\section{Bipolar charge loss in a floating-body pillar: limits and scaling}

\subsection{Model and conventions}

An n-channel access transistor is built as a pillar. Its p-type body floats between an n-type bitline region and an n-type storage node, and its word line stays at a fixed off level. When the bitline falls, holes stored in the body forward-bias the bitline junction. The pillar then acts as an npn transistor with the bitline as emitter, the body as base and the storage node as collector.

The body voltage $V$ is the hole quasi-Fermi potential, measured from the grounded bitline, so $V$ is also the forward bias of the emitter junction after the fall. The total body capacitance is $C_b=C_e+C_c+C_g$, with parts to the bitline, the storage node and the word line. The total node capacitance is $C_s$, which includes $C_c$. The premises are:
\begin{itemize}
\item the capacitances are constant, $C_bC_s>C_c^2$, and the bitline has no direct capacitance to the node;
\item the bitline falls as a step, after which the base current is $I_B=I_0e^{V/V_T}$ with $V_T=k_BT/e$;
\item the collector current is $I_C=\beta_F I_B$ with constant $\beta_F$, while the collector junction is reverse biased;
\item junction leakage and the charge of electrons in transit are left out during the disturb window $t_w$.
\end{itemize}
Let $V_b$ be the body voltage just after the step. During the window the body falls by $x$ and the node by $\Delta V$, both counted positive and both measured from their levels just after the step.

\subsection{Dimensional analysis}

The nine quantities $\Delta V$, $V_b$, $V_T$, $I_0$, $t_w$, $C_b$, $C_c$, $C_s$ and $\beta_F$ involve three independent dimensions: voltage, charge and time. Six dimensionless groups remain, so
\begin{equation}
\frac{\Delta V}{V_T}=f\!\left(\frac{V_b}{V_T},\ \frac{I_0t_w}{C_bV_T},\ \beta_F,\ \frac{C_c}{C_b},\ \frac{C_s}{C_b}\right).
\end{equation}
The exponential current law removes one argument. Adding a constant $a$ to every body voltage and multiplying $I_0$ by $e^{-a/V_T}$ leaves the current unchanged. The first two groups therefore enter through the product $(I_0t_w/C_bV_T)\,e^{V_b/V_T}$.

\subsection{Solution with capacitive feedback}

Let $q$ be the hole charge removed from the body as base charge. Charge balance on the body and on the node gives
\begin{equation}
C_bx-C_c\Delta V=q,\qquad C_s\Delta V-C_cx=\beta_Fq .
\end{equation}
Eliminating $q$ yields the ratio of the two falls, and substituting it into the first balance yields an effective body capacitance:
\begin{equation}
r\equiv\frac{\Delta V}{x}=\frac{\beta_FC_b+C_c}{C_s+\beta_FC_c},\qquad
C_{\rm eff}\equiv\frac{q}{x}=\frac{C_bC_s-C_c^2}{C_s+\beta_FC_c}.
\end{equation}
The body voltage obeys $C_{\rm eff}\,dV/dt=-I_0e^{V/V_T}$. Separating variables and integrating over the window gives
\begin{equation}
e^{-(V_b-x)/V_T}-e^{-V_b/V_T}=\frac{I_0t_w}{C_{\rm eff}V_T}.
\end{equation}
With the turn-on level and the overdrive defined by
\begin{equation}
V_{\rm on}=V_T\ln\frac{C_{\rm eff}V_T}{I_0t_w},\qquad u=V_b-V_{\rm on},\qquad z=\frac{u}{V_T},
\end{equation}
the result is
\begin{equation}
\Delta V=r\,x,\qquad x=V_T\ln\!\left(1+e^{z}\right).
\end{equation}
The turn-on level thus depends on the window: it drops by $V_T\ln 10$ for each tenfold longer $t_w$. The charge lost by the node through the transistor is $\beta_FC_{\rm eff}x$. The remainder of $C_s\Delta V$, equal to $C_cx$, is the capacitive response to the falling body.

\subsection{Overdrive and window}

Expanding the logarithm on either side of $z=0$, and about it, gives
\begin{equation}
x=\begin{cases}
V_Te^{z}\left(1-\tfrac12e^{z}+\dots\right), & u\ll -V_T,\\[2pt]
V_T\ln2+\tfrac12u+\dots, & |u|\ll V_T,\\[2pt]
u+V_Te^{-z}+\dots, & u\gg V_T.
\end{cases}
\end{equation}
The crossover lies at $u=0$, with width of order $V_T$. Far above it, the body gives up its charge down to $V_{\rm on}$.

The same crossover expressed in time is
\begin{equation}
t_*=\frac{C_{\rm eff}V_T}{I_0}\,e^{-V_b/V_T},\qquad e^{z}=\frac{t_w}{t_*}.
\end{equation}
For $t_w\ll t_*$ the loss is linear, $\Delta V\simeq rV_T(t_w/t_*)(1-t_w/2t_*)$. For $t_w\gg t_*$ it is logarithmic, $\Delta V\simeq rV_T[\ln(t_w/t_*)+t_*/t_w]$.

\subsection{Gain and capacitances}

At fixed $x$ the remaining dependence is that of $r$. Its expansions in the gain are
\begin{equation}
r=\begin{cases}
\dfrac{C_c}{C_s}+\beta_F\dfrac{C_bC_s-C_c^2}{C_s^2}+\dots, & \beta_F\to0,\\[10pt]
\dfrac{C_b}{C_c}-\dfrac{C_bC_s-C_c^2}{\beta_FC_c^2}+\dots, & \beta_F\to\infty.
\end{cases}
\end{equation}
Between them, to first order in $C_c$,
\begin{equation}
r=\frac{\beta_FC_b}{C_s}\left[1+\frac{C_c}{\beta_FC_b}-\frac{\beta_FC_c}{C_s}+\dots\right].
\end{equation}
The two corrections locate the crossovers:
\begin{equation}
\beta_1=\frac{C_c}{C_b},\qquad \beta_2=\frac{C_s}{C_c}.
\end{equation}
For $\beta_1\ll\beta_F\ll\beta_2$ and $u\gg V_T$ the leading result is
\begin{equation}
\Delta V\simeq\frac{\beta_FC_b\,(V_b-V_{\rm on})}{C_s}.
\end{equation}
This is the loss without capacitive feedback: each removed hole costs the node $\beta_F$ electronic charges.

At the geometric mean $\beta_0=\sqrt{\beta_1\beta_2}=\sqrt{C_s/C_b}$, the full ratio $r$ equals $\beta_FC_b/C_s$. Below $\beta_0$ the coupling raises $r$ above that value, and above $\beta_0$ it lowers it. The local exponent at fixed $x$ is
\begin{equation}
\frac{\partial\ln r}{\partial\ln\beta_F}=\frac{\beta_F(C_bC_s-C_c^2)}{(C_s+\beta_FC_c)(\beta_FC_b+C_c)} .
\end{equation}
Dividing numerator and denominator by $\beta_F$ leaves the gain in the sum $\beta_FC_bC_c+C_sC_c/\beta_F$, which is smallest at $\beta_0$. The exponent peaks there at
\begin{equation}
\frac{\sqrt{C_bC_s}-C_c}{\sqrt{C_bC_s}+C_c}<1 .
\end{equation}

The capacitances follow from the same ratio, again at fixed $x$:
\begin{itemize}
\item \emph{Node capacitance.} For $C_s\gg\beta_FC_c$, $r\simeq[(\beta_FC_b+C_c)/C_s](1-\beta_FC_c/C_s)$. For $C_s\ll\beta_FC_c$, $r\simeq(C_b/C_c+1/\beta_F)(1-C_s/\beta_FC_c)$. The crossover is $C_s=\beta_FC_c$.
\item \emph{Body capacitance.} The ratio is linear in $C_b$, with a crossover from its constant part to its proportional part at $C_b=C_c/\beta_F$. Since $C_b>C_c$, a pillar with $\beta_F>1$ lies above this crossover.
\item \emph{Coupling capacitance.} For small $C_c$ the relative correction is $C_c(1/\beta_FC_b-\beta_F/C_s)$. For $\beta_FC_c\gg C_s$ the ratio approaches $C_b/C_c+1/\beta_F$.
\end{itemize}
When $\beta_F$, $C_b$, $C_c$ or $C_s$ is varied at fixed $V_b$ instead, $x$ also changes, through $C_{\rm eff}$ in $V_{\rm on}$. For $u\gg V_T$ this change is logarithmic.

\subsection{Limit set by the collector junction}

Let $H$ be the reverse bias of the collector junction just after the step. During the window it becomes $H-(r-1)x$. It does not shrink if $r\le1$, that is, if $\beta_F\le(C_s-C_c)/(C_b-C_c)$ for $C_s>C_c$. For larger gain the solution holds as long as
\begin{equation}
(r-1)\,x<H .
\end{equation}
The large-gain plateau $r=C_b/C_c$ is reached within the model if this inequality still holds there.

\subsection{Charging during a long idle}

During the idle time $t_i$ the bitline and the node are taken as fixed at $V_H$, and the body starts at zero. Leakage is modelled by a constant conductance $G$, which drives the body towards $V_H$, where both junctions have zero bias. With $\tau=C_b/G$,
\begin{equation}
V_i=V_H\left(1-e^{-t_i/\tau}\right)\simeq
\begin{cases}V_H\dfrac{t_i}{\tau}\left(1-\dfrac{t_i}{2\tau}\right), & t_i\ll\tau,\\[8pt]
V_H-V_He^{-t_i/\tau}, & t_i\gg\tau.\end{cases}
\end{equation}
The node is then isolated and the bitline steps from $V_H$ to zero. The step pulls the body down by $\lambda V_H$ and the node by $\lambda V_HC_c/C_s$. Charge balance without conduction gives
\begin{equation}
V_b=V_i-\lambda V_H,\qquad \lambda=\frac{C_eC_s}{C_bC_s-C_c^2}.
\end{equation}
Setting $V_b=V_{\rm on}$ gives the idle time at which the loss turns on:
\begin{equation}
t_{\rm on}=-\tau\ln\!\left(1-\lambda-\frac{V_{\rm on}}{V_H}\right).
\end{equation}
It is finite if $V_H>V_{\rm on}/(1-\lambda)$. Below this supply voltage even an unlimited idle leaves the body under its turn-on level. Well above it, after a long idle, the loss is $\Delta V\simeq r[(1-\lambda)V_H-V_{\rm on}]$.

\subsection{Numbers for a long-idle pillar}

Consider a model pillar at 358 K with $V_H=$ 1.1 V, an idle time of 60 ms and a disturb window of 10 ns. The assumed parameters are $C_b=$ 0.05 fF, $C_e=$ 0.015 fF, $C_c=$ 0.015 fF, $C_s=$ 8 fF, $\beta_F=$ 20, $I_0=$ 10⁻¹⁸ A and $\tau=$ 10 ms. The results below belong to this model.

The idle charges the body to 1.10 V, and the bitline step lowers it to $V_b=$ 0.767 V. With $V_T=$ 30.9 mV the turn-on level is 0.580 V, which leaves an overdrive of 187 mV. The ratio of the falls is $r=$ 0.122, and the node loses
\begin{center}
$\Delta V=$ 22.8 mV.
\end{center}
Without feedback in the ratio, the same overdrive gives 23.3 mV. The charge drawn from the node through the transistor is 0.180 fC.

The crossovers of this pillar are as follows.
\begin{itemize}
\item In time, $t_*=$ 23.6 ps. The window lies in the logarithmic regime, where each further decade of time adds 8.69 mV.
\item In gain, $\beta_1=$ 0.300, $\beta_0=$ 12.6 and $\beta_2=$ 533. The assumed gain lies between $\beta_0$ and $\beta_2$, so feedback lowers the loss. The peak exponent is 0.954.
\item In node capacitance, $C_s=\beta_FC_c=$ 0.300 fF.
\item In idle time, $t_{\rm on}=$ 17.6 ms. In supply voltage, $V_{\rm on}/(1-\lambda)=$ 0.829 V.
\end{itemize}

The next table varies the gain at fixed $V_b$. The last column is $\beta_FC_bx/C_s$ with the same $x$.
\begin{center}
\begin{tabular}{rrrrr}
$\beta_F$ & $r$ & $x$ (mV) & $\Delta V$ (mV) & no feedback (mV)\\
\hline
1 & 0.00811 & 186 & 1.51 & 1.16\\
20 & 0.122 & 187 & 22.8 & 23.3\\
200 & 0.910 & 195 & 178 & 244\\
1000 & 2.17 & 218 & 474 & 1360
\end{tabular}
\end{center}
In the first row feedback raises the loss, and in the others it lowers it, as the position of $\beta_0$ requires. The collector junction starts with $H=$ 0.332 V of reverse bias. Solving $(r-1)x=H$, with $x$ recomputed for each gain, gives $\beta_F=$ 1510. All rows lie below this value. The plateau $C_b/C_c=$ 3.33 is not reached in this pillar, because the collector junction loses its reverse bias first.

The curves of the node loss with and without feedback cross at $\beta_0=$ 12.6. They show $\Delta V$ and $\beta_FC_bx/C_s$ against the gain, with $x$ recomputed for each gain, at fixed $V_b=$ 0.767 V and $t_w=$ 10 ns and with the other parameters of the pillar unchanged. Below $\beta_1$ the full loss levels off while the loss without feedback keeps falling, and towards and beyond $\beta_2$ the full loss bends below it.

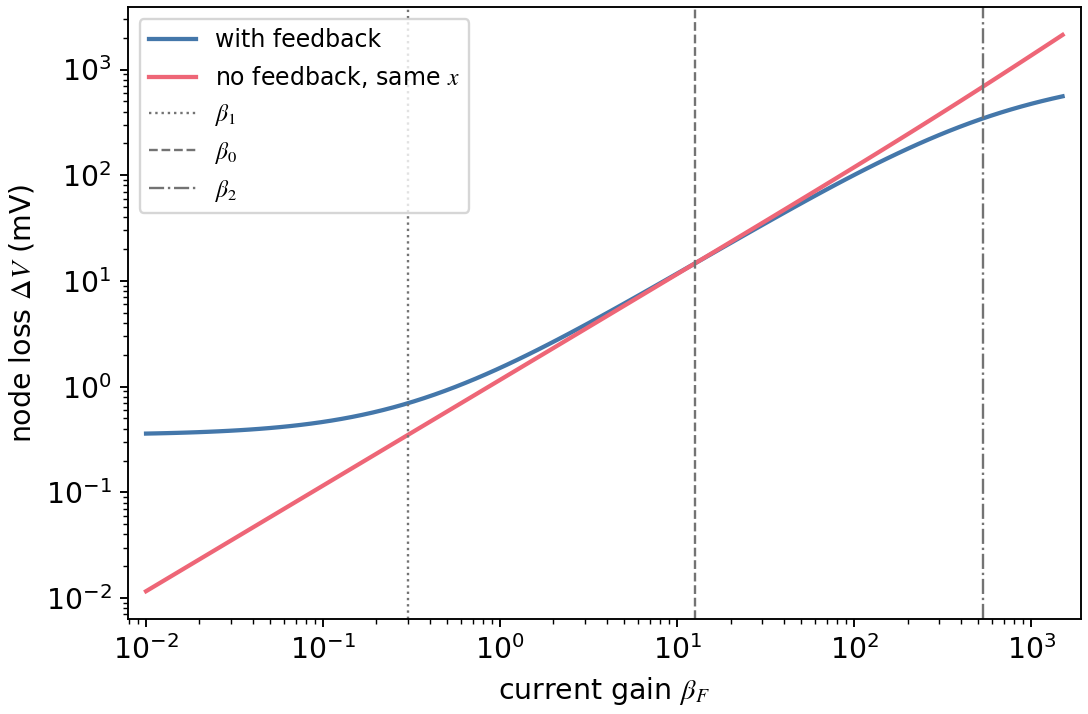

